\section*{Warren--Cowley parameters, diffuse intensity and the sum rule}

\subsection*{1. Premises and conventions}

In a substitutional alloy two species, A and B, share one set of lattice sites. The composition counts the atoms of each kind, and the Warren--Cowley parameters count their pairs. The relation between these pair counts and the intensity scattered between the Bragg peaks is derived here from three premises, which set its range of validity.

\begin{enumerate}
\item \emph{Rigid lattice.} The mixed sites form a Bravais lattice of $N$ points $\mathbf R$ in a box with periodic boundary conditions. Each site holds one atom, A or B, with no vacancies and no displacements. Each primitive cell may also contain a spectator atom X at a fixed offset $\mathbf d$. In a rocksalt oxide or nitride the mixed sites are the cation sites, which form a face-centred cubic (fcc) lattice, and X is the anion.

\item \emph{Statistical homogeneity.} Angle brackets denote an average over an ensemble of configurations whose probabilities are unchanged by a lattice translation. Every site therefore holds A with the same probability $c_A$ and B with probability $c_B=1-c_A$, where $0<c_A<1$. A crystal with long-range order is included by giving equal weight to all its translated copies. Thermal equilibrium is not assumed.

\item \emph{Single elastic scattering.} An atom at position $\mathbf r$ contributes the amplitude $f\,e^{i\mathbf k\cdot\mathbf r}$. The scattering vector $\mathbf k$ is the incident minus the outgoing wave vector, each of length $2\pi/\lambda$ for wavelength $\lambda$. The scattering factor $f$ depends on the species, may depend on $\mathbf k$ and may be complex, but is independent of the neighbours. The intensity is the ensemble average of the squared modulus of the total amplitude.
\end{enumerate}

We use the allowed vectors $\mathbf k$, those for which $e^{i\mathbf k\cdot\mathbf R}$ has the periodicity of the box. A Brillouin zone (BZ) contains $N$ of them, when vectors that differ by a reciprocal lattice vector are counted once. Let $\Delta(\mathbf k)$ equal 1 at reciprocal lattice vectors and 0 at the other allowed vectors. Then
\begin{equation}\label{eq:orth}
\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}=N\Delta(\mathbf k),
\qquad
\frac1N\sum_{\mathbf k\in\mathrm{BZ}}e^{i\mathbf k\cdot\mathbf R}=\delta_{\mathbf R,\mathbf 0}.
\end{equation}
To prove the first relation, multiply its sum by $e^{i\mathbf k\cdot\mathbf R'}$ for any lattice vector $\mathbf R'$. This reorders the terms and leaves the sum unchanged, so the sum vanishes unless every such factor is 1, in which case it equals $N$. The same argument with a shift of $\mathbf k$ proves the second relation.

\subsection*{2. The Warren--Cowley parameter is a correlation coefficient}

The Warren--Cowley parameter for the separation $\mathbf R$ is defined through a conditional probability:
\begin{equation}\label{eq:def}
\alpha_{\mathbf R}=1-\frac{P(\text{B at }\mathbf R\mid\text{A at }\mathbf 0)}{c_B}.
\end{equation}
If the two sites are occupied independently, the conditional probability is $c_B$ and $\alpha_{\mathbf R}=0$. A negative value means an excess of unlike pairs (ordering), and a positive value an excess of like pairs (clustering).

Introduce the occupation number $n_{\mathbf R}$, equal to 1 for A and 0 for B, and its fluctuation $\delta n_{\mathbf R}=n_{\mathbf R}-c_A$, which has zero mean. The joint probability of A at $\mathbf 0$ and B at $\mathbf R$ is
\begin{equation}\label{eq:joint}
P_{AB}=\langle n_{\mathbf 0}(1-n_{\mathbf R})\rangle
=c_A-\langle n_{\mathbf 0}n_{\mathbf R}\rangle .
\end{equation}
The conditional probability in \eqref{eq:def} is $P_{AB}/c_A$. Inserting it and using $c_Ac_B-c_A=-c_A^2$ gives
\begin{equation}\label{eq:cov}
\alpha_{\mathbf R}
=\frac{\langle n_{\mathbf 0}n_{\mathbf R}\rangle-c_A^2}{c_Ac_B}
=\frac{\langle\delta n_{\mathbf 0}\,\delta n_{\mathbf R}\rangle}{c_Ac_B}.
\end{equation}
Because $n^2=n$, the variance of one occupation number is $c_A-c_A^2=c_Ac_B$. Thus $\alpha_{\mathbf R}$ is the covariance of two occupation numbers divided by their common variance, and its value at zero separation is $\alpha_0=1$. Translating the pair by $-\mathbf R$ shows that $\alpha_{-\mathbf R}=\alpha_{\mathbf R}$. Exchanging the labels A and B reverses the sign of both fluctuations and leaves $\alpha_{\mathbf R}$ unchanged.

Shell $s$ consists of the $z_s$ lattice vectors with the $s$-th shortest nonzero length. We write $\alpha_s$ for the mean of $\alpha_{\mathbf R}$ over this shell, so $\alpha_1$ refers to nearest neighbours and $\alpha_2$ to second neighbours. By \eqref{eq:def}, an A atom has on average $z_sc_B(1-\alpha_s)$ B atoms in shell $s$.

\subsection*{3. Bounds set by the composition}

The four joint probabilities of a pair obey $P_{AA}+P_{AB}=P_{AA}+P_{BA}=c_A$ and $P_{BB}+P_{AB}=c_B$. Equation \eqref{eq:cov} gives $P_{AA}=\langle n_{\mathbf 0}n_{\mathbf R}\rangle$, and these relations give the other three:
\begin{equation}\label{eq:pairs}
\begin{aligned}
P_{AA}&=c_A^2+c_Ac_B\,\alpha_{\mathbf R},\\
P_{BB}&=c_B^2+c_Ac_B\,\alpha_{\mathbf R},\\
P_{AB}=P_{BA}&=c_Ac_B\,(1-\alpha_{\mathbf R}).
\end{aligned}
\end{equation}
None of them can be negative. The first line requires $\alpha_{\mathbf R}\ge-c_A/c_B$, the second $\alpha_{\mathbf R}\ge-c_B/c_A$, and the third $\alpha_{\mathbf R}\le1$. With $c_{\min}$ and $c_{\max}$ the smaller and the larger concentration, the three conditions combine to
\begin{equation}\label{eq:bound}
-\frac{c_{\min}}{c_{\max}}\le\alpha_{\mathbf R}\le1 .
\end{equation}
The lower limit is reached when no two minority atoms are separated by $\mathbf R$. A parameter close to zero in a dilute alloy can therefore describe complete avoidance between the minority atoms.

\subsection*{4. Bragg and diffuse intensity}

The scattering factor of the mixed site $\mathbf R$ is
\begin{equation}
f_An_{\mathbf R}+f_B(1-n_{\mathbf R})
=c_Af_A+c_Bf_B+(f_A-f_B)\,\delta n_{\mathbf R}.
\end{equation}
The spectator atom is the same in every cell, so it joins the mean amplitude of a cell, $\bar F=c_Af_A+c_Bf_B+f_Xe^{i\mathbf k\cdot\mathbf d}$. Summing over all cells with \eqref{eq:orth} gives the total amplitude
\begin{equation}\label{eq:amp}
F(\mathbf k)=N\bar F\,\Delta(\mathbf k)+(f_A-f_B)\,\eta(\mathbf k),
\qquad
\eta(\mathbf k)=\sum_{\mathbf R}\delta n_{\mathbf R}\,e^{i\mathbf k\cdot\mathbf R}.
\end{equation}
The first term is the same for all configurations, and the second has zero mean. The cross terms in $\langle|F|^2\rangle$ therefore vanish:
\begin{equation}\label{eq:split}
I(\mathbf k)=N^2|\bar F|^2\Delta(\mathbf k)
+|f_A-f_B|^2\,\langle|\eta(\mathbf k)|^2\rangle .
\end{equation}
The first term gives the Bragg peaks of the average crystal, which contain no information on the pairing. The second term is the diffuse intensity $I_{\mathrm d}$.

To evaluate it, write the squared modulus as a double sum over sites $\mathbf R'$ and $\mathbf R''$, and put $\mathbf R=\mathbf R''-\mathbf R'$:
\begin{equation}\label{eq:double}
\langle|\eta(\mathbf k)|^2\rangle
=\sum_{\mathbf R'}\sum_{\mathbf R}
\langle\delta n_{\mathbf R'}\,\delta n_{\mathbf R'+\mathbf R}\rangle\,
e^{i\mathbf k\cdot\mathbf R}.
\end{equation}
By homogeneity the covariance does not depend on $\mathbf R'$, and by \eqref{eq:cov} it equals $c_Ac_B\alpha_{\mathbf R}$. The sum over $\mathbf R'$ then supplies a factor $N$, with the result
\begin{equation}\label{eq:diffuse}
I_{\mathrm d}(\mathbf k)=Nc_Ac_B\,|f_A-f_B|^2\,S(\mathbf k),
\qquad
S(\mathbf k)=\sum_{\mathbf R}\alpha_{\mathbf R}\,e^{i\mathbf k\cdot\mathbf R}.
\end{equation}
For real scattering factors the contrast factor is $(f_A-f_B)^2$. The prefactor $Nc_Ac_B|f_A-f_B|^2$ is called the Laue intensity, and $S$ is the diffuse intensity in Laue units. When all sites are independent, the term $\mathbf R=\mathbf 0$ alone survives and $S=1$ throughout the zone.

The function $S$ has the periodicity of the reciprocal lattice. It is real and even because $\alpha_{-\mathbf R}=\alpha_{\mathbf R}$, and it is nonnegative because it equals $\langle|\eta|^2\rangle/(Nc_Ac_B)$. At the zone centre, $\eta(\mathbf 0)$ is the deviation of the number $N_A$ of A atoms from its mean, so
\begin{equation}\label{eq:centre}
S(\mathbf 0)=\sum_{\mathbf R}\alpha_{\mathbf R}
=\frac{\operatorname{Var}N_A}{Nc_Ac_B}.
\end{equation}
An ensemble with fixed $N_A$ thus has $S(\mathbf 0)=0$.

\subsection*{5. Inversion and the sum rule}

Multiply $S(\mathbf k)$ by $e^{-i\mathbf k\cdot\mathbf R}$ and average over the zone. The second relation in \eqref{eq:orth} selects one term of the lattice sum:
\begin{equation}\label{eq:invert}
\frac1N\sum_{\mathbf k\in\mathrm{BZ}}S(\mathbf k)\,e^{-i\mathbf k\cdot\mathbf R}
=\sum_{\mathbf R'}\alpha_{\mathbf R'}\,\delta_{\mathbf R',\mathbf R}
=\alpha_{\mathbf R}.
\end{equation}
The diffuse intensity in one zone therefore determines every pair probability, provided that $f_A\ne f_B$ and the composition is known. Setting $\mathbf R=\mathbf 0$ gives the sum rule
\begin{equation}\label{eq:sum}
\frac1N\sum_{\mathbf k\in\mathrm{BZ}}
\frac{I_{\mathrm d}(\mathbf k)}{Nc_Ac_B|f_A-f_B|^2}=\alpha_0=1 .
\end{equation}
The contrast factor stays inside the sum because it may depend on $\mathbf k$. For an infinite lattice with convergent $\sum_{\mathbf R}|\alpha_{\mathbf R}|$, the function $S$ is continuous and the zone average becomes
\begin{equation}
\frac{v}{(2\pi)^3}\int_{\mathrm{BZ}}S(\mathbf k)\,d^3k=1,
\end{equation}
where $v$ is the volume of the primitive cell.

The sum rule rests on $n^2=n$ and involves no interaction energy or temperature. An anneal that rearranges the atoms at fixed composition moves intensity, in Laue units, from one part of the zone to another and conserves its total. If $I_{\mathrm d}$ is known up to a constant instrumental factor, \eqref{eq:sum} fixes that factor.

\subsection*{6. A bound set by the lattice}

Averaging \eqref{eq:invert} over a shell, which contains $-\mathbf R$ along with each $\mathbf R$, gives
\begin{equation}\label{eq:shell}
\alpha_s=\frac1N\sum_{\mathbf k\in\mathrm{BZ}}S(\mathbf k)\,\gamma_s(\mathbf k),
\qquad
\gamma_s(\mathbf k)=\frac1{z_s}\sum_{\mathbf R\in s}\cos(\mathbf k\cdot\mathbf R).
\end{equation}
The weights $S/N$ are nonnegative and, by the sum rule, add up to 1. Hence $\alpha_s$ is a weighted mean of $\gamma_s$ and cannot lie below its minimum.

For the fcc lattice with cube edge $a$, write $\mathbf k=(2\pi/a)(h_1,h_2,h_3)$. The twelve nearest-neighbour vectors are $(a/2)(\pm1,\pm1,0)$ and their permutations. The four vectors in the first coordinate plane contribute $4\cos\pi h_1\cos\pi h_2$ to the sum, and the other two planes contribute likewise:
\begin{equation}\label{eq:gamma}
\gamma_1=\tfrac13\,(\cos\pi h_1\cos\pi h_2+\cos\pi h_2\cos\pi h_3+\cos\pi h_3\cos\pi h_1).
\end{equation}
This expression is linear in each cosine, so its extreme values are found by setting each cosine to $\pm1$. Three equal signs give 1, and mixed signs give $-1/3$. Every fcc alloy that obeys the premises therefore has
\begin{equation}\label{eq:fcc}
\alpha_1\ge-\tfrac13 .
\end{equation}
For $c_{\min}>1/4$ this limit on the shell average is stricter than \eqref{eq:bound}.

\subsection*{7. Perfect order}

Take a box made of whole cubic cells, and define $\mathbf Q_1$, $\mathbf Q_2$ and $\mathbf Q_3$ as the vectors of length $2\pi/a$ along the three cube axes.

\paragraph{B2.} On a body-centred cubic lattice, A occupies the cube corners and B the cube centres, so $c_A=c_B=1/2$. All eight nearest neighbours of an A atom are B, and its six second neighbours, one cube edge away, are A. Equation \eqref{eq:def} gives
\begin{equation}
\alpha_1=1-\frac{1}{1/2}=-1,\qquad\alpha_2=1-0=+1 .
\end{equation}
The first value reaches the lower limit in \eqref{eq:bound}.

\paragraph{L1$_2$.} On an fcc lattice, A occupies the corners and B the face centres, so $c_A=1/4$ and $c_B=3/4$. All twelve nearest neighbours of an A atom are B, and its six second neighbours are A:
\begin{equation}
\alpha_1=1-\frac{1}{3/4}=-\frac13,\qquad\alpha_2=+1 .
\end{equation}
This structure reaches the lower limits in both \eqref{eq:bound} and \eqref{eq:fcc}.

\paragraph{L1$_0$.} On an fcc lattice, planes of A and planes of B alternate along the third cube axis, so $c_A=c_B=1/2$. The four nearest neighbours within a plane are like atoms, with $\alpha_{\mathbf R}=+1$. The eight in the adjacent planes are unlike atoms, with $\alpha_{\mathbf R}=-1$. The six second neighbours lie in the same plane or two planes away and are like atoms. The shell averages are
\begin{equation}
\alpha_1=\frac{4-8}{12}=-\frac13,\qquad\alpha_2=+1 .
\end{equation}

For B2 and L1$_0$, the parameter is $+1$ or $-1$ according to whether $\mathbf R$ spans an even or odd number of planes, which means $\alpha_{\mathbf R}=e^{i\mathbf Q_3\cdot\mathbf R}$. For L1$_2$, it is 1 for translations by whole cube edges and $-1/3$ otherwise, which means $\alpha_{\mathbf R}=\frac13\sum_je^{i\mathbf Q_j\cdot\mathbf R}$. Each $2\mathbf Q_j$ is a reciprocal lattice vector, so \eqref{eq:orth} and \eqref{eq:diffuse} yield
\begin{equation}\label{eq:super}
S_{\mathrm{B2}}=S_{\mathrm{L1}_0}=N\Delta(\mathbf k-\mathbf Q_3),
\qquad
S_{\mathrm{L1}_2}=\frac N3\sum_{j=1}^3\Delta(\mathbf k-\mathbf Q_j).
\end{equation}
In perfect order the whole of $I_{\mathrm d}$ is concentrated in superlattice peaks, and the zone average of $S$ is still 1.

\subsection*{8. Numerical illustration: cations in a disordered rocksalt crystal}

Consider a model of a rocksalt nitride barrier layer with one quarter Al (species A) and three quarters Ti (species B) on the cation sites. We assume a cube edge $a=0.42$~nm and constant scattering factors $f_A=13$ and $f_B=22$, in units of the amplitude scattered by one electron. The results below belong to this model.

To obtain parameters that an actual ensemble realises, we construct the ensemble. Partition the cation sites into $N/4$ nearest-neighbour tetrahedra, one per cubic cell, with corners at $(0,0,0)$, $(a/2)(1,1,0)$, $(a/2)(1,0,1)$ and $(a/2)(0,1,1)$. Fill the tetrahedra independently of each other. With an assumed probability $p=0.6$, a tetrahedron is constrained to hold a single Al atom, on a corner chosen at random. Otherwise its four sites are filled independently, each with Al probability $1/4$. Give equal weight to the four partitions obtained by shifting the pattern by the four corner vectors, which makes the ensemble homogeneous.

In each partition every site has mean occupation $1/4$, so a covariance in the ensemble is the mean of the covariances in the four partitions. Sites in different tetrahedra, or in an unconstrained one, have zero covariance. Two sites in a constrained tetrahedron cannot both hold Al, so their covariance is $-c_A^2$. The twelve ordered pairs of corners produce each nearest-neighbour vector once, so a given nearest-neighbour pair shares a tetrahedron in one of the four partitions. Equations \eqref{eq:cov} and \eqref{eq:diffuse} then give
\begin{equation}\label{eq:model}
\alpha_1=\frac p4\,\frac{-c_A^2}{c_Ac_B}=-\frac p{12},
\qquad
S(\mathbf k)=1+12\alpha_1\gamma_1=1-p\,\gamma_1(\mathbf k),
\end{equation}
with zero for all more distant shells.

The component $h$ runs from 0 to 1 in the figure, which shows $S$ along $(h,0,0)$, $(h,h,0)$ and $(h,h,h)$ for a large box with $p=0.6$. At the reciprocal lattice points $(0,0,0)$ and $(1,1,1)$ the diffuse intensity falls to $1-p=0.40$, below the value 1 for independent sites. The sum rule requires the missing intensity to appear elsewhere, and $S$ rises to $1+p/3=1.20$ at $(1,0,0)$ and $(1,1,0)$, where perfect L1$_2$ order would give superlattice peaks.

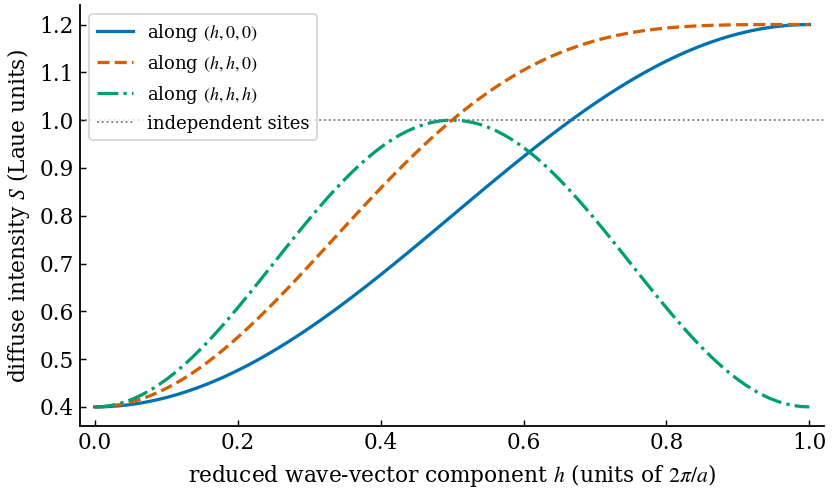

The value $\alpha_1=-0.0500$ lies above the limit $-1/3$ set by both \eqref{eq:bound} and \eqref{eq:fcc}. An Al atom has on average $12(c_A+c_B\alpha_1)=2.55$ Al atoms among its nearest cation neighbours, compared with 3 for independent sites. The Laue intensity per cation is $c_Ac_B(f_A-f_B)^2=15.2$, in units of the intensity scattered by one electron.

Take a periodic box of $2\times2\times2$ cubic cells, so that $N=32$ and the allowed $h_j$ are multiples of $1/2$. Two points are equivalent when they differ by a triple of integers that are all even or all odd. Cubic symmetry groups the 32 points of the zone into six classes, with $g$ points in each. The table lists the diffuse part of the intensity, without the Bragg term at the zone centre.

\begin{center}
\begin{tabular}{cccccc}
\hline
$(h_1,h_2,h_3)$ & $g$ & $|\mathbf k|$ (nm$^{-1}$) & $\gamma_1$ & $S$ & $I_{\mathrm d}/N$\\
\hline
$(0,0,0)$ & 1 & 0 & $1$ & 0.40 & 6.08\\
$(1/2,0,0)$ & 6 & 7.48 & $1/3$ & 0.80 & 12.2\\
$(1/2,1/2,0)$ & 12 & 10.6 & $0$ & 1.00 & 15.2\\
$(1/2,1/2,1/2)$ & 4 & 13.0 & $0$ & 1.00 & 15.2\\
$(1,0,0)$ & 3 & 15.0 & $-1/3$ & 1.20 & 18.2\\
$(1,1/2,0)$ & 6 & 16.7 & $-1/3$ & 1.20 & 18.2\\
\hline
\end{tabular}
\end{center}

At the zone centre $S=1-p$, in agreement with \eqref{eq:centre}, because the constrained tetrahedra contribute nothing to the variance of the Al count. The intensity missing from the first two classes appears in the last two. Summing over the classes as in \eqref{eq:sum} and \eqref{eq:shell} gives
\begin{equation}
\frac1{32}\sum g\,S=1,
\qquad
\frac1{32}\sum g\,S\,\gamma_1=-0.0500,
\end{equation}
which recovers $\alpha_0$ and $\alpha_1$ from the intensities. By \eqref{eq:super}, perfect L1$_2$ order at the same composition would raise $S$ at the three points of the class $(1,0,0)$ from 1.20 to $N/3=10.7$ and reduce it to zero at all the others, with the same zone average of 1.